# Reading oxygen-pressure contours in a growing oxide scale

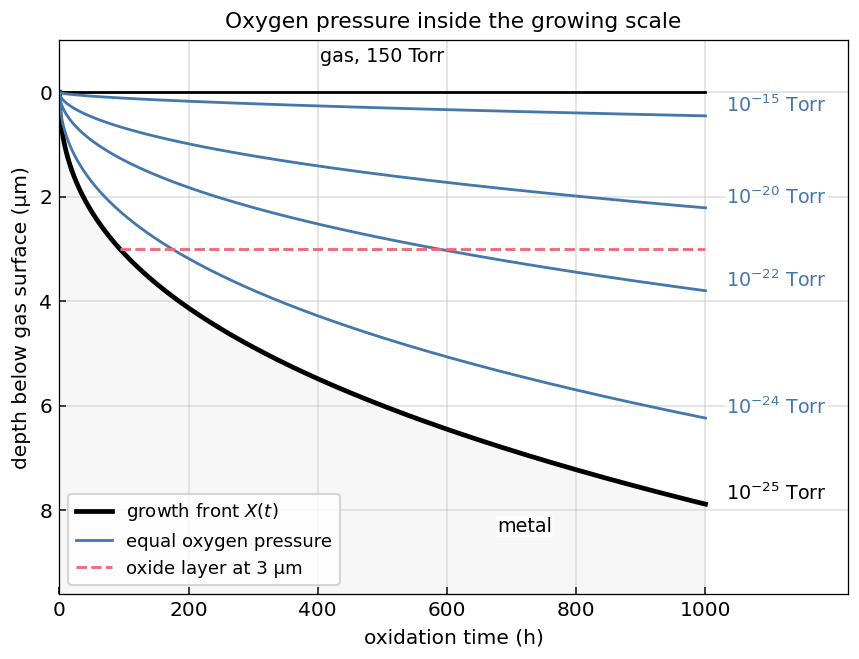

The figure shows a model alumina scale growing inward at 1473 K, with oxygen moving along the boundaries of columnar grains. The parameters are round, assumed values. Each blue curve follows one oxygen pressure; the black front is also a contour, at the metal-side pressure.

**1. Cut vertically: the profile at one time.**

At 1000 h, go down from the gas. More than 17 decades of pressure fit above the first blue curve, while the last single decade before the metal fills a broad band. Boundary diffusivity is taken to vary as $p^{-1/6}$, so oxygen needs a much steeper potential gradient near the gas to carry the same flux.

**2. Convert depth to width-weighted depth.**

The columns widen with depth $y$ as $d = 0.30\ \mathrm{µm} + 0.15\,y$, and wider columns offer fewer boundaries. Define

$$W(y)=\int_0^y d\,dy' = 0.30\,y+0.075\,y^2,$$

with $y$ in µm and $W$ in µm². In steady flux, depth enters only through $W$, and pressure only through an integral of the diffusivity over oxygen potential. Each contour must therefore keep a fixed share of the scale's total $W$. For pressure $p$ and metal-side pressure $p_m$, that share is very nearly $(p/p_m)^{-1/6}$.

Test this on the $10^{-22}$ Torr curve, where the share should be $10^{-1/2}\approx0.32$, using the computed depths:

| Time | Contour depth | Front depth | Depth ratio | $W$ ratio |
|---|---:|---:|---:|---:|
| 100 h | 1.30 µm | 3.08 µm | 0.42 | 0.32 |
| 1000 h | 3.80 µm | 7.89 µm | 0.48 | 0.32 |

The depth ratio drifts; the $W$ ratio holds. This is separation of variables made visible: geometry stretches the contours, but the diffusion law fixes their shares.

**3. Cut horizontally: the history of one layer.**

The red dashed line is oxide that formed at 3 µm and stayed there. It begins on the black front, then crosses contours of rising pressure. The oxide doesn't move; the pressure field sweeps down through it.

The shares predict when. At 3 µm, $W\approx1.58$ µm². The layer reaches $10^{-22}$ Torr when this is 0.316 of the total, so the total must be 5.0 µm², which puts the front at 6.4 µm. Find where the red line meets that contour, drop straight down to the black curve, and check the depth. The crossing is at about 590 h and the red line starts at about 90 h, so the layer waited about 500 h.

**4. Read a share as a contribution to the growth rate.**

At 1000 h the top blue curve lies near 0.45 µm, so $W\approx0.15$ µm², about 2% of the total. That share is also the part of the rate constant supplied by all pressures above $10^{-15}$ Torr. Lowering the gas from 150 Torr to $10^{-15}$ Torr would therefore slow growth at a given thickness by only about 2% in this model.